# Variable-mobility plasma profile in a slab, and its two-cell model

## Statement

**Premises.** A quasineutral plasma with one species of singly charged ions fills the gap $-l/2<x<l/2$ between two plates. It is steady and symmetric about $x=0$.

- Ionization produces $\nu_{iz}n$ ion pairs per volume and time, with uniform $\nu_{iz}$.
- Electrons are isothermal, and their pressure gradient balances the electric force.
- Ions move through atoms at rest and lose all their velocity by charge exchange, with constant mean free path $\lambda_i$. The local field sets their drift; ion pressure and fluid inertia are left out.
- The density vanishes at the plates.

The ion flux is $\Gamma=nu$, the midplane density is $n_0$, and $u_B=\sqrt{k_BT_e/M}$. Formulas refer to the right half, $0\le x\le l/2$, where $\Gamma\ge0$; the left half is its mirror image.

**General result.**
$$n^3+\frac{\pi\,\Gamma^3}{2\lambda_iu_B^2\nu_{iz}}=n_0^3,\qquad \frac l2=K\left(\frac{2\lambda_iu_B^2}{\pi\nu_{iz}^2}\right)^{1/3},\qquad K=\frac{2\pi}{3\sqrt3}.$$

**Small model.** Divide the half gap into cells. In each cell let $n^2$ and $\Gamma$ be linear in $x$, and impose particle balance and the drift law as cell averages. Then:

1. The cubic law holds exactly at every node, for any number of cells.
2. The half gap has the same dependence on $\lambda_i$, $u_B$ and $\nu_{iz}$, with a different factor $K$.
3. One cell gives $K_1=3/2$. Two cells that meet where both terms of the cubic law are equal give
$$K_2=3\left(2^{-1/3}+2^{-2/3}-1\right).$$

Two cells are the smallest number with a node between midplane and plate, where the cubic law relates a nonzero density to a nonzero flux.

## Proof of the general result

**Drift law.** In a field $E>0$ the ion velocity distribution $f(v)$, $v>0$, obeys
$$\frac{eE}{M}\frac{df}{dv}=-\frac{v}{\lambda_i}f .$$
The left side describes acceleration, and the right side describes removal by charge exchange at the rate $v/\lambda_i$. Ions reappear at $v=0$. The solution is $f\propto\exp(-v^2/2w^2)$ with $w^2=eE\lambda_i/M$. Its mean velocity is $u=w\sqrt{2/\pi}$, so
$$u^2=\frac{2e\lambda_iE}{\pi M}.$$
The mobility $u/E=2e\lambda_i/(\pi Mu)$ therefore varies as $1/u$.

**Two equations.** Electron force balance gives $E=-(k_BT_e/e)\,n'/n$, where the prime is $d/dx$. Multiplying the drift law by $n^2$ and adding particle balance gives
$$\Gamma^2=-\frac{2\lambda_iu_B^2}{\pi}\,nn',\qquad \Gamma'=\nu_{iz}n .$$

**Scaled form.** Define
$$V=\left(\frac{2\lambda_iu_B^2\nu_{iz}}{\pi}\right)^{1/3},\quad L=\frac V{\nu_{iz}},\quad y=\frac n{n_0},\quad g=\frac{\Gamma}{n_0V},\quad \xi=\frac xL .$$
The equations become
$$\frac{dg}{d\xi}=y,\qquad \frac{d(y^2)}{d\xi}=-2g^2 .$$

**Cubic law.** The second equation is $y\,dy/d\xi=-g^2$. Dividing it by the first gives $y^2\,dy=-g^2\,dg$. At the midplane $y=1$ and, by symmetry, $g=0$. Integration gives
$$y^3+g^3=1,$$
which is the stated law in scaled form.

**Width.** Let $t=g/y=u/V$. The cubic law gives $y=(1+t^3)^{-1/3}$ and $g=t(1+t^3)^{-1/3}$. Hence $dg=(1+t^3)^{-4/3}dt$, and $d\xi=dg/y$ becomes
$$d\xi=\frac{dt}{1+t^3}.$$
With $\xi=0$ at $t=0$,
$$\xi(t)=\frac16\ln\frac{(1+t)^2}{1-t+t^2}+\frac1{\sqrt3}\arctan\frac{2t-1}{\sqrt3}+\frac{\pi}{6\sqrt3}.$$
Together with $y(t)$ this is the whole profile in parametric form. Zero density means $t\to\infty$. The logarithm then tends to zero and the arctangent to $\pi/2$, so
$$\xi_{\rm edge}=\frac{\pi}{2\sqrt3}+\frac{\pi}{6\sqrt3}=\frac{2\pi}{3\sqrt3}=K .$$
Multiplication by $L=[2\lambda_iu_B^2/(\pi\nu_{iz}^2)]^{1/3}$ gives the stated half gap. ∎

## Proof for the cell model

**Cell equations.** A cell of scaled width $h$ has end values $(y_0,g_0)$ and $(y_1,g_1)$, with $y_0>y_1\ge0$. Let angle brackets denote the cell average of a trial function. The averaged equations are
$$g_1-g_0=h\langle y\rangle,\qquad y_1^2-y_0^2=-2h\langle g^2\rangle .$$
Since $y^2$ and $g$ are linear across the cell,
$$\langle y\rangle=\frac23\,\frac{y_1^3-y_0^3}{y_1^2-y_0^2},\qquad \langle g^2\rangle=\frac{g_0^2+g_0g_1+g_1^2}{3}.$$

**Exact cubic law at the nodes.** Multiply the second cell equation by $\langle y\rangle$ and replace $h\langle y\rangle$ by $g_1-g_0$:
$$\frac23\left(y_1^3-y_0^3\right)=-2(g_1-g_0)\langle g^2\rangle=-\frac23\left(g_1^3-g_0^3\right).$$
Thus $y^3+g^3$ has the same value at both ends of a cell. The first node is $(1,0)$, so this value is 1 at every node. Because $\langle y\rangle>0$, the step can be reversed: nodes on the cubic curve, with $h=(g_1-g_0)/\langle y\rangle$, satisfy both cell equations.

The law belongs to the nodes. At the middle of a single cell from $(1,0)$ to $(0,1)$ the trial functions give $y^3+g^3=2^{-3/2}+2^{-3}=$ 0.479.

**One cell.** The end values are $(1,0)$ and $(0,1)$, and $\langle y\rangle=2/3$. Particle balance gives $1=2h/3$, so $K_1=3/2$. The drift equation, $-1=-2h/3$, gives the same width.

**Two cells.** Place the inner node at $y=g=c$. The cubic law requires $2c^3=1$, so $c=2^{-1/3}$. In the inner cell $\langle g^2\rangle=c^2/3$, and the drift equation gives
$$h_1=\frac{3(1-c^2)}{2c^2}=3c-\frac32,$$
where $1/(2c^2)=c$ was used. In the outer cell $\langle y\rangle=2c/3$, and particle balance gives
$$h_2=\frac{3(1-c)}{2c}=3c^2-\frac32,$$
where $1/(2c)=c^2$ was used. The sum is $K_2=3(c+c^2-1)$, as stated. ∎

**Return to the general result.** Take $N\ge2$ cells with equal flux steps $1/N$, and number the nodes from 0 to $N$. Each $\langle y\rangle$ lies between the end values of $y$ in its cell.

- *First $N-1$ cells.* Their total width and the integral $\int dg/y$ over the same flux range lie between the same lower and upper sums. These sums differ by $(1/y_{N-1}-1)/N$. Since $y_{N-1}^3=1-(1-1/N)^3\ge1/N$, the difference is below $N^{-2/3}$.
- *Last cell.* Its width is $3/(2Ny_{N-1})\le\tfrac32N^{-2/3}$. The corresponding integral is at most $\int_{1-1/N}^1(1-g)^{-1/3}dg=\tfrac32N^{-2/3}$. Both are positive, so they differ by at most $\tfrac32N^{-2/3}$.

Therefore
$$|K_N-K|<\frac52N^{-2/3},$$
and the factor of the cell model tends to $2\pi/(3\sqrt3)$ as $N\to\infty$. For $N=$ 8 equal flux steps the cell sum is $K_N=$ 1.2178, against $K=$ 1.2092.

## Numbers for a helium process plasma

The gap is $l=$ 10 cm and the process gas is helium at 0.1 Torr and 300 K, with ion mass 4.0026 amu. The model assumes a charge-exchange cross section $\sigma=$ 3 × 10⁻¹⁹ m² and an electron temperature $k_BT_e=$ 4 eV. The gas temperature enters the model through the ideal-gas density $n_g=p/(k_BT_g)$. It follows that

- $\lambda_i=1/(n_g\sigma)=$ 1.04 mm,
- $u_B=$ 9820 m/s.

At fixed gap, the width condition determines the ionization frequency that sustains the steady state:
$$\nu_{iz}=u_B\sqrt{\frac{2\lambda_i}{\pi}}\left(\frac{2K}{l}\right)^{3/2}.$$
The cell models use $K_1$ or $K_2$ in place of $K$. Integrating particle balance from the midplane, where $g=0$, to the plate, where $g=1$, also gives the mean density as $\bar n/n_0=1/K$, with the same replacement.

| Description | Factor $K$ | $\bar n/n_0$ | Position of $y=g$ node (cm) | $\nu_{iz}$ (s⁻¹) |
|---|---:|---:|---:|---:|
| One cell | 1.50 | 0.667 | no inner node | 4.14 × 10⁴ |
| Two cells | 1.27 | 0.787 | 3.47 | 3.23 × 10⁴ |
| General result | 1.21 | 0.827 | 3.46 | 3.00 × 10⁴ |

In the last row the position is that of the point $y=g$ on the continuous profile, $x=L\,\xi(1)$ with $\xi(1)=\tfrac13\ln2+\pi/(3\sqrt3)$. At this point the density is $2^{-1/3}n_0=$ 0.794 $n_0$ in both the two-cell model and the general result.

The relative density $n/n_0$ is plotted against the position $x$ from midplane to plate, with the gap fixed at $l=$ 10 cm, for the general result and for the trial functions of the two cell models. The two-cell curve nearly meets the general profile at the inner node and falls below it within each cell. The one-cell curve lies well below both over most of the half gap.

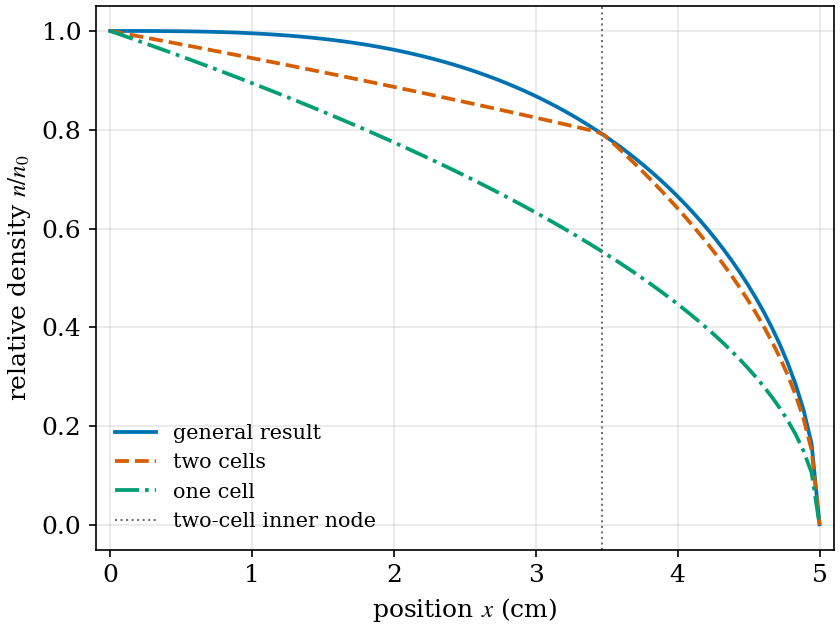

The two-cell factor exceeds the general one by 5.11 percent. Since $\nu_{iz}\propto K^{3/2}$ at fixed gap, the two-cell ionization frequency is higher by 7.76 percent. For one cell the corresponding excesses are 24.0 and 38.2 percent.

## Range of the numerical case

The relation $u=Vt$ makes the drift speed grow without bound as the density goes to zero. In the general result with the above inputs, $u$ reaches $u_B$ at a distance of 0.329 mm from the plate, which is less than one mean free path.

At the point $y=g$ the drift speed is $V=$ 1240 m/s. The mean thermal speed of the atoms, $\sqrt{8k_BT_g/(\pi M)}$, is 1260 m/s and exceeds it. Between the midplane and that point the drift is slower still, because $t$ increases with $x$. The premise of atoms at rest is therefore an idealization for this gas, and the tabulated values are those of the stationary-atom model.